# Identifiability of root causes from volume diagnosis

## 1. Premises and notation

Volume diagnosis sorts the reports of many failing dies into classes and infers from the class frequencies which fraction of the dies is due to each root cause. Vectors are columns, $\mathbf 1$ is a vector of ones of the required length, and $\ker A$ is the set of vectors $v$ with $Av=0$.

**Premise 1 (one cause per die).** Each die of the diagnosed population has a single defect, which belongs to one of $n\ge 2$ listed causes. The cause fraction $x_j$ is the probability that a die drawn from this population has cause $j$.

**Premise 2 (one report per die).** Each such die gives one report, which falls into one of $m$ mutually exclusive and exhaustive classes. Inconclusive reports form a class of their own.

**Premise 3 (known response).** The probability $A_{ij}$ that cause $j$ produces class $i$ is known and does not depend on the cause fractions. Rows of the $m\times n$ matrix $A$ are classes; columns are causes.

**Premise 4 (no prior restriction).** Every vector in the simplex

$$\Delta=\{x\in\mathbb R^n:\ x_j\ge 0,\ \mathbf 1^Tx=1\}$$

is an admissible mixture. A mixture is called *interior* if all $x_j>0$.

**Definition.** The causes are *identifiable* if any two different mixtures in $\Delta$ give different report distributions. The definition concerns the distribution itself; finite samples enter in Section 5.

## 2. The forward map

By Premise 2, each column of $A$ is a probability distribution over the classes. Thus $A$ is column-stochastic:

$$A_{ij}\ge 0,\qquad \mathbf 1^TA=\mathbf 1^T. \tag{1}$$

By Premise 1, the causes partition the population. The law of total probability then gives the probability $p_i$ of class $i$:

$$p_i=\sum_{j=1}^n A_{ij}x_j,\qquad\text{that is,}\qquad p=Ax. \tag{2}$$

Two mixtures $x$ and $x'$ give the same $p$ if and only if $x-x'\in\ker A$.

**Lemma.** The entries of every kernel vector sum to zero.

*Proof.* Insert (1):

$$Av=0\quad\Longrightarrow\quad \mathbf 1^Tv=(\mathbf 1^TA)v=\mathbf 1^T(Av)=0. \tag{3}$$

The normalisation $\mathbf 1^Tx=1$ is the sum of the $m$ equations (2). It therefore supplies no further independent equation.

## 3. The rank theorem

**Theorem.** Under Premises 1–4, the causes are identifiable if and only if $A$ has full column rank, $\operatorname{rank}A=n$.

By the rank–nullity theorem, $\dim\ker A=n-\operatorname{rank}A$. Full column rank is therefore equivalent to $\ker A=\{0\}$.

### Full rank is sufficient

Let $\ker A=\{0\}$. If $Ax=Ax'$, then $A(x-x')=0$, so $x=x'$.

The inverse can be written down. For $v\ne0$ we have $v^TA^TAv=\lVert Av\rVert^2>0$, so $A^TA$ is positive definite and invertible. Multiply (2) by $A^T$ and solve:

$$x=(A^TA)^{-1}A^Tp. \tag{4}$$

### Full rank is necessary

Let $v\ne 0$ lie in $\ker A$. We construct from it two different members of $\Delta$ with the same report distribution.

1. Split $v=v^+-v^-$, with $v_j^+=\max(v_j,0)$ and $v_j^-=\max(-v_j,0)$. Both parts are non-negative, and no index is non-zero in both.
2. By (3), the two parts have the same sum, $\sigma=\mathbf 1^Tv^+=\mathbf 1^Tv^-$.
3. Since $v\neq0$ and $2\sigma=\sum_j|v_j|$, we have $\sigma>0$.
4. Hence $x=v^+/\sigma$ and $x'=v^-/\sigma$ both lie in $\Delta$, and $x-x'=v/\sigma\ne0$.
5. Finally $Ax-Ax'=Av/\sigma=0$.

The causes are thus not identifiable, which completes the proof. The two mixtures constructed have no cause in common.

### Extent of the ambiguity

Let $x$ be any interior mixture and $v\ne0$ a kernel vector. Consider

$$x(t)=x+tv,\qquad |t|\le\frac{\min_j x_j}{\max_j|v_j|}. \tag{5}$$

The bound on $t$ keeps every entry non-negative, and (3) keeps the sum equal to 1. So $x(t)\in\Delta$, and $Ax(t)=Ax$. If the rank is deficient, *every* interior mixture is therefore ambiguous. The mixtures that share its report distribution form the convex set $(x+\ker A)\cap\Delta$, of dimension $n-\operatorname{rank}A$.

### Consequences

**Number of classes.** Since $\operatorname{rank}A\le m$, identifiability requires $m\ge n$.

**Merging classes.** Merging replaces $A$ by $CA$, where each column of $C$ contains a single 1 and zeros elsewhere. Since $Av=0$ implies $CAv=0$, merging cannot raise the rank.

**Distinct columns do not suffice.** Take

$$A_0=\begin{pmatrix}1/2&0&1/4\\ 1/2&1/2&1/2\\ 0&1/2&1/4\end{pmatrix}.$$

Here $m=n=3$ and the columns differ pairwise. The third is the mean of the first two, so $(1,1,-2)^T$ lies in the kernel. The mixtures $(1/2,1/2,0)^T$ and $(0,0,1)^T$ give the same reports.

**A boundary mixture can be determined without full rank.** With $A_0$, the mixture $(1,0,0)^T$ gives $p_3=0$. The equation $x_2/2+x_3/4=0$ and non-negativity force $x_2=x_3=0$. Uniqueness at a single boundary mixture therefore does not imply full rank.

## 4. What a deficient matrix still determines

**Proposition.** A linear combination $c^Tx$ is determined by $p$ for every mixture if and only if $c=A^T\ell$ for some $\ell\in\mathbb R^m$.

*Proof.* If $c=A^T\ell$, then $c^Tx=\ell^TAx=\ell^Tp$, a function of $p$. Conversely, suppose that $c$ is not of this form. The range of $A^T$ is the orthogonal complement of $\ker A$, so some kernel vector has $c^Tv\ne0$. Along the line (5), $c^Tx(t)$ changes while $p$ stays fixed.

Let $e_j$ be the $j$th unit vector. If causes 1 and 2 have equal columns, then $e_1-e_2\in\ker A$, and neither $x_1$ nor $x_2$ is determined at an interior mixture. If $e_1-e_2$ spans the kernel, the sum $x_1+x_2$ and all other fractions are determined, because their vectors $c$ are orthogonal to it.

## 5. Finite samples

**Premise 5 (sampling).** The $K$ observed reports are independent draws from $p$. Class $i$ occurs $K_i$ times, with frequency $\hat p_i=K_i/K$.

### A linear estimator

Let $c=A^T\ell$, and estimate $c^Tx$ by $\ell^T\hat p$, without clipping the result to any interval. This is the average of $K$ independent scores, each equal to $\ell_i$ with probability $p_i$. One score has mean $\ell^Tp=c^Tx$ and second moment $\sum_i\ell_i^2p_i$. The estimator is therefore unbiased, with

$$\operatorname{Var}(\ell^T\hat p)=\frac1K\Big[\sum_i\ell_i^2p_i-(c^Tx)^2\Big]. \tag{6}$$

With full column rank, every $c$ has the form $A^T\ell$. Each cause fraction then has an unbiased estimator whose variance falls as $1/K$.

### A bound for any unbiased estimator

Let $x$ be interior and all $p_i>0$. Choose a direction $v$ with $\mathbf 1^Tv=0$ and $Av\ne0$. Along $x+tv$, the multinomial log-likelihood is, up to a constant,

$$\Lambda(t)=\sum_iK_i\ln\big[p_i+t(Av)_i\big].$$

Differentiate twice at $t=0$ and use the mean counts $\langle K_i\rangle=Kp_i$. The Fisher information is

$$J=-\langle\Lambda''(0)\rangle=\sum_i\langle K_i\rangle\frac{(Av)_i^2}{p_i^2}=K\sum_i\frac{(Av)_i^2}{p_i}.$$

The sample space is finite and the likelihood is smooth and positive near $t=0$, so the Cramér–Rao inequality applies. The target $c^T(x+tv)$ has derivative $c^Tv$. Any estimator $T$ of $c^Tx$ that is unbiased on $\Delta$ thus obeys

$$\operatorname{Var}T\ge\frac{(c^Tv)^2}{K\sum_i(Av)_i^2/p_i}. \tag{7}$$

## 6. Combining two products

Label the products $k=P,Q$. Premises 1–3 hold for each, with its own response matrix $A^{(k)}$.

**Premise 6 (shared process).** A die of product $k$ has a known number $N_{kj}>0$ of sites at which cause $j$ can act. Its numbers of defects of the different causes are independent Poisson variables with means $N_{kj}\lambda_j$. The rates per site $\lambda_j\ge0$ are not all zero and are the same in both products.

**Premise 7 (selection).** A die is good if and only if it has no defect. Dies with a single defect are recognised and form the diagnosed population. Each report keeps its product label.

**Premise 8 (production stream).** Dies are drawn independently from a stream in which product $k$ has a known share $f_k>0$. The yields $Y_k$ are known.

### Cause fractions in one product

The mean defect count is $\mu_k=\sum_jN_{kj}\lambda_j$, and the yield is the probability of no defect, $Y_k=e^{-\mu_k}$. The probability of one defect of cause $j$ and no other defect is

$$N_{kj}\lambda_j\,e^{-N_{kj}\lambda_j}\prod_{l\ne j}e^{-N_{kl}\lambda_l}=Y_kN_{kj}\lambda_j. \tag{8}$$

Dividing by the sum over $j$ gives the cause fractions within product $k$, namely $N_{kj}\lambda_j/\mu_k$. They depend on the layout, so a mixture common to both products has to be defined on the pooled population.

### The pooled matrix

Put $g_k=f_kY_k$. By (8), a die from the stream is of product $k$ and has a single defect, of cause $j$, with probability $g_kN_{kj}\lambda_j$. Define the exposure $E_j$ and the total single-defect probability $S$:

$$E_j=\sum_kg_kN_{kj},\qquad S=\sum_jE_j\lambda_j=\sum_kg_k\mu_k=-\sum_kg_k\ln Y_k. \tag{9}$$

Both are known by Premises 6 and 8. Conditioning gives the pooled cause fractions $x_j$ and the probability $w_{kj}$ that a diagnosed die with cause $j$ belongs to product $k$:

$$x_j=\frac{E_j\lambda_j}{S},\qquad w_{kj}=\frac{g_kN_{kj}}{E_j}. \tag{10}$$

Take the pair (product, class) as the new report class. Its probability given cause $j$ is

$$B_{(k,i),j}=w_{kj}A^{(k)}_{ij}. \tag{11}$$

Summing over $i$ gives $w_{kj}$, and summing over $k$ then gives 1. At the known yields, $B$ is thus a known column-stochastic matrix, and the pooled distribution is $p=Bx$.

Write $D_k=\operatorname{diag}(N_{k1},\dots,N_{kn})$ and $E=\operatorname{diag}(E_1,\dots,E_n)$. The block of $B$ belonging to product $k$ is $g_kA^{(k)}D_kE^{-1}$, and the corresponding block of $p$ is

$$p^{(k)}=\frac{g_k}{S}\,A^{(k)}D_k\lambda. \tag{12}$$

### Criterion for two products

$Bv=0$ requires both blocks to vanish. Put $\delta=E^{-1}v$. Since $g_k>0$ and $E$ is invertible, $B$ has full column rank if and only if

$$\ker\big(A^{(P)}D_P\big)\cap\ker\big(A^{(Q)}D_Q\big)=\{0\}. \tag{13}$$

If (13) holds, formula (4) with $B$ in place of $A$ gives $x$. Then (10) gives the rates, $\lambda_j=Sx_j/E_j$.

If (13) fails, take $\delta\ne0$ in both kernels and a rate vector with all $\lambda_j>0$. Summing $A^{(k)}D_k\delta=0$ over the classes gives $\sum_jN_{kj}\delta_j=0$. For small $t$, the rates $\lambda+t\delta$ are positive and leave $\mu_k$, $Y_k$, $g_k$, $S$ and (12) unchanged. Knowledge of the yields therefore does not remove the ambiguity.

Hence yields and labelled reports determine every admissible rate vector if and only if (13) holds. Neither product needs to have full rank by itself.

## 7. Contact and via defects

Take three causes: contact open ($j=1$), via open ($j=2$) and metal bridge ($j=3$). Take three classes per product: open, bridge and inconclusive.

**Premise 9 (model response).** In both products, contact opens and via opens give the same class distribution $u$. Metal bridges give a class distribution $z\ne u$. All entries of $u$ and $z$ are positive.

The vectors $u$ and $z$ are linearly independent: summing the entries of $u=\kappa z$ would give $\kappa=1$. Each product therefore has the matrix $A^{(k)}=(u\ \ u\ \ z)$, of rank 2, with kernel spanned by $e_1-e_2$. By Section 4, one product determines the total fraction of opens but not its division between contacts and vias.

### Rank of the pooled matrix

Abbreviate $\alpha=w_{P1}$, $\beta=w_{P2}$ and $\gamma=w_{P3}$, each strictly between 0 and 1. Equation (11) becomes the $6\times3$ matrix

$$B=\begin{pmatrix}\alpha u&\beta u&\gamma z\\ (1-\alpha)u&(1-\beta)u&(1-\gamma)z\end{pmatrix}. \tag{14}$$

By the independence of $u$ and $z$, the equation $Bv=0$ is equivalent to $v_3=0$ together with

$$\alpha v_1+\beta v_2=0,\qquad(1-\alpha)v_1+(1-\beta)v_2=0.$$

This pair has determinant $\alpha(1-\beta)-\beta(1-\alpha)=\alpha-\beta$. Insert (10) and (9); the terms in $g_P^2$ cancel:

$$\alpha-\beta=\frac{g_P\,(N_{P1}E_2-N_{P2}E_1)}{E_1E_2}=\frac{g_Pg_Q\,(N_{P1}N_{Q2}-N_{P2}N_{Q1})}{E_1E_2}. \tag{15}$$

**Result.** The two products together resolve contact and via defects if and only if their contact-to-via ratios differ:

$$\frac{N_{P1}}{N_{P2}}\ne\frac{N_{Q1}}{N_{Q2}}.$$

Discarding the product label adds the two blocks of (14) and returns $(u\ \ u\ \ z)$, of rank 2. The unlabelled class frequencies alone therefore do not separate contacts from vias.

### Explicit inversion

Define

$$h=\frac{(z^Tz)\,u-(u^Tz)\,z}{(u^Tu)(z^Tz)-(u^Tz)^2}. \tag{16}$$

The denominator is positive by the Cauchy–Schwarz inequality for independent vectors. Substitution gives $h^Tu=1$ and $h^Tz=0$. The scalars $s_k=h^Tp^{(k)}$ thus contain no contribution from bridges:

$$s_P=\alpha x_1+\beta x_2,\qquad s_Q=(1-\alpha)x_1+(1-\beta)x_2.$$

For $\alpha\ne\beta$ the solution is

$$x_1=\frac{(1-\beta)s_P-\beta s_Q}{\alpha-\beta},\qquad x_2=\frac{\alpha s_Q-(1-\alpha)s_P}{\alpha-\beta},\qquad x_3=1-s_P-s_Q. \tag{17}$$

### Precision

Replacing $p$ by $\hat p$ in (17) gives unbiased estimators $\hat x_j$. For $\hat x_1$, a report of class $i$ scores $(1-\beta)h_i/(\alpha-\beta)$ in product $P$ and $-\beta h_i/(\alpha-\beta)$ in product $Q$. The scores for $\hat x_2$ are read off likewise, and $1-\hat x_3$ has the score $h_i$ in both products. With $M_k=\sum_ih_i^2p_i^{(k)}$, equation (6) gives

$$\begin{aligned}
K\operatorname{Var}\hat x_1&=\frac{(1-\beta)^2M_P+\beta^2M_Q}{(\alpha-\beta)^2}-x_1^2,\\
K\operatorname{Var}\hat x_2&=\frac{(1-\alpha)^2M_P+\alpha^2M_Q}{(\alpha-\beta)^2}-x_2^2,\\
K\operatorname{Var}\hat x_3&=M_P+M_Q-(1-x_3)^2.
\end{aligned} \tag{18}$$

For a lower bound, hold $B$ fixed and let $x$ range over all of $\Delta$, so that the yields are not used as a constraint on $x$. At an interior mixture, take $c=e_1$ and $v=e_1-e_2$ in (7). By (14), $Bv$ has the blocks $(\alpha-\beta)u$ and $-(\alpha-\beta)u$. Every estimator $T$ of $x_1$ from the $K$ reports that is unbiased on all of $\Delta$ at fixed $B$ obeys

$$\operatorname{Var}T\ge\left[K(\alpha-\beta)^2\sum_iu_i^2\left(\frac1{p_i^{(P)}}+\frac1{p_i^{(Q)}}\right)\right]^{-1}. \tag{19}$$

As $\alpha-\beta\to0$ with the class probabilities bounded away from zero, the number of reports that an estimator unbiased on all of $\Delta$ at fixed $B$ needs for a fixed variance grows at least as $(\alpha-\beta)^{-2}$.

## 8. Numerical illustration

All site counts, rates and response probabilities in the next two tables are assumed parameters of a model process, and the results are the model's. Product $P$ has an assumed share of 0.5 of the stream, and product $Q$ the rest.

| Cause | Sites in $P$ | Sites in $Q$ | Rate per site |
|---|---|---|---|
| Contact open | 4.0 × 10⁸ | 2.0 × 10⁸ | 2.0 × 10⁻¹⁰ |
| Via open | 1.0 × 10⁸ | 4.0 × 10⁸ | 3.0 × 10⁻¹⁰ |
| Metal bridge | 1.0 × 10⁸ | 2.0 × 10⁸ | 5.0 × 10⁻¹⁰ |

| Response | Open | Bridge | Inconclusive |
|---|---|---|---|
| $u$ (contact or via) | 0.8 | 0.05 | 0.15 |
| $z$ (metal bridge) | 0.1 | 0.7 | 0.2 |

The mean defect counts are 0.160 in $P$ and 0.260 in $Q$. The yields are 0.852 and 0.771.

**Product $P$ alone.** Opens make up a fraction 0.6875 of its diagnosed dies. Keep the bridge rate fixed. A contact rate of 2.75 × 10⁻¹⁰ with faultless vias then gives the same yield and reports as the assumed rates. So does a via rate of 1.10 × 10⁻⁹ with faultless contacts. The data of $P$ admit any contact fraction from 0 to 0.6875.

**Both products.** The contact-to-via ratios are 4.0 and 0.50, so $B$ has rank 3. Equation (10) gives $\alpha$ = 0.689, $\beta$ = 0.216 and $\gamma$ = 0.356, with $\alpha-\beta$ = 0.472. The pooled distribution $p=Bx$ and the vector (16) are:

| Quantity | Open | Bridge | Inconclusive |
|---|---|---|---|
| $p^{(P)}$ | 0.2353 | 0.1025 | 0.0670 |
| $p^{(Q)}$ | 0.3159 | 0.1786 | 0.1007 |
| $h$ | 1.2349 | -0.2204 | 0.1538 |

These give $s_P$ = 0.2783 and $s_Q$ = 0.3663, and the yields give $S$ = 0.1684 by (9). Inverting with (17) and using $\lambda_j=Sx_j/E_j$ recovers the assumed rates. The standard deviations below follow from (18) for $K$ = 5000 reports.

| Cause | Pooled fraction | Standard deviation | Recovered rate |
|---|---|---|---|
| Contact open | 0.294 | 0.0143 | 2.0 × 10⁻¹⁰ |
| Via open | 0.351 | 0.0147 | 3.0 × 10⁻¹⁰ |
| Metal bridge | 0.355 | 0.0094 | 5.0 × 10⁻¹⁰ |

By (19), an estimator of the contact fraction from these reports that is unbiased on all of $\Delta$ at fixed $B$ (the yields not being used as a constraint on $x$) has a standard deviation of at least 0.0130.

**Closer layouts.** Lower the via count of $Q$ to an assumed 6.0 × 10⁷, with all other inputs unchanged. Its contact-to-via ratio becomes 3.33, against 4 for $P$. The rank is still 3, but $\alpha-\beta$ falls to 0.0417, and the bound from (19) on the standard deviation of estimators unbiased on all of $\Delta$ at fixed $B$ rises to 0.135. Bringing this bound back to 0.0130 takes 5.4 × 10⁵ reports in place of 5000.

The standard deviation of $\hat x_1$ climbs steeply as the via count of $Q$ falls towards 5.0 × 10⁷, where the two contact-to-via ratios would coincide, while that of the bridge fraction $\hat x_3$ hardly changes. The figure shows both, from (18), for via counts $N_{Q2}$ above this value, with $K$ = 5000 reports and all other inputs unchanged. The curve for $\hat x_1$ lies only a little above the bound (19), so no other estimator unbiased on all of $\Delta$ at fixed $B$ avoids this loss of precision.

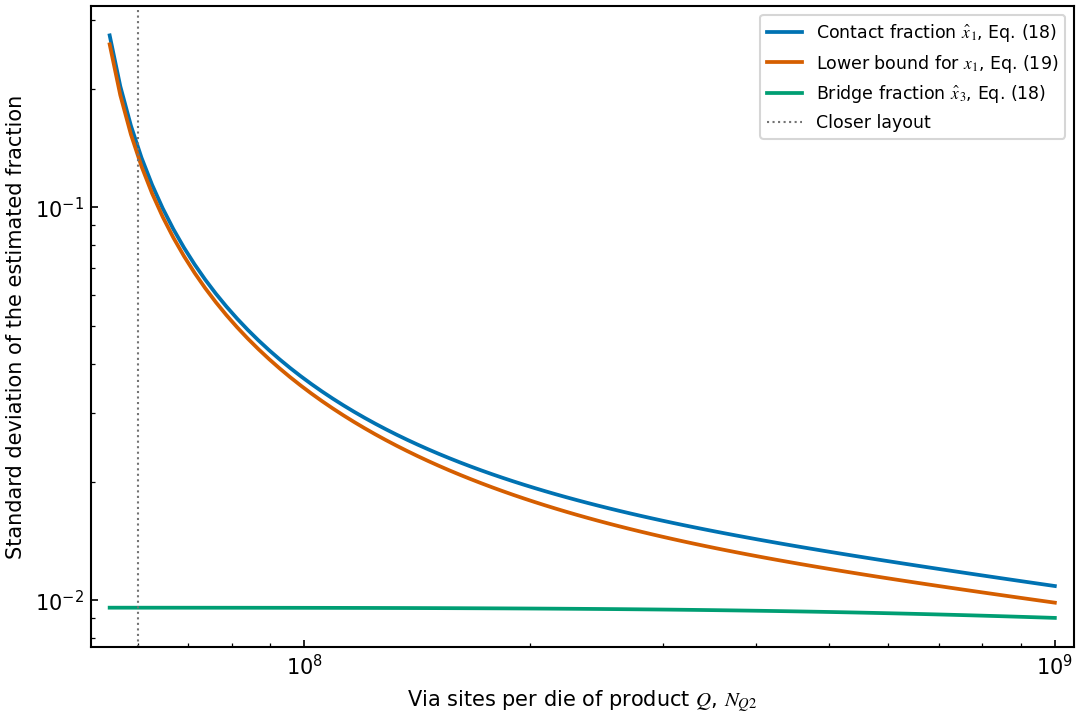

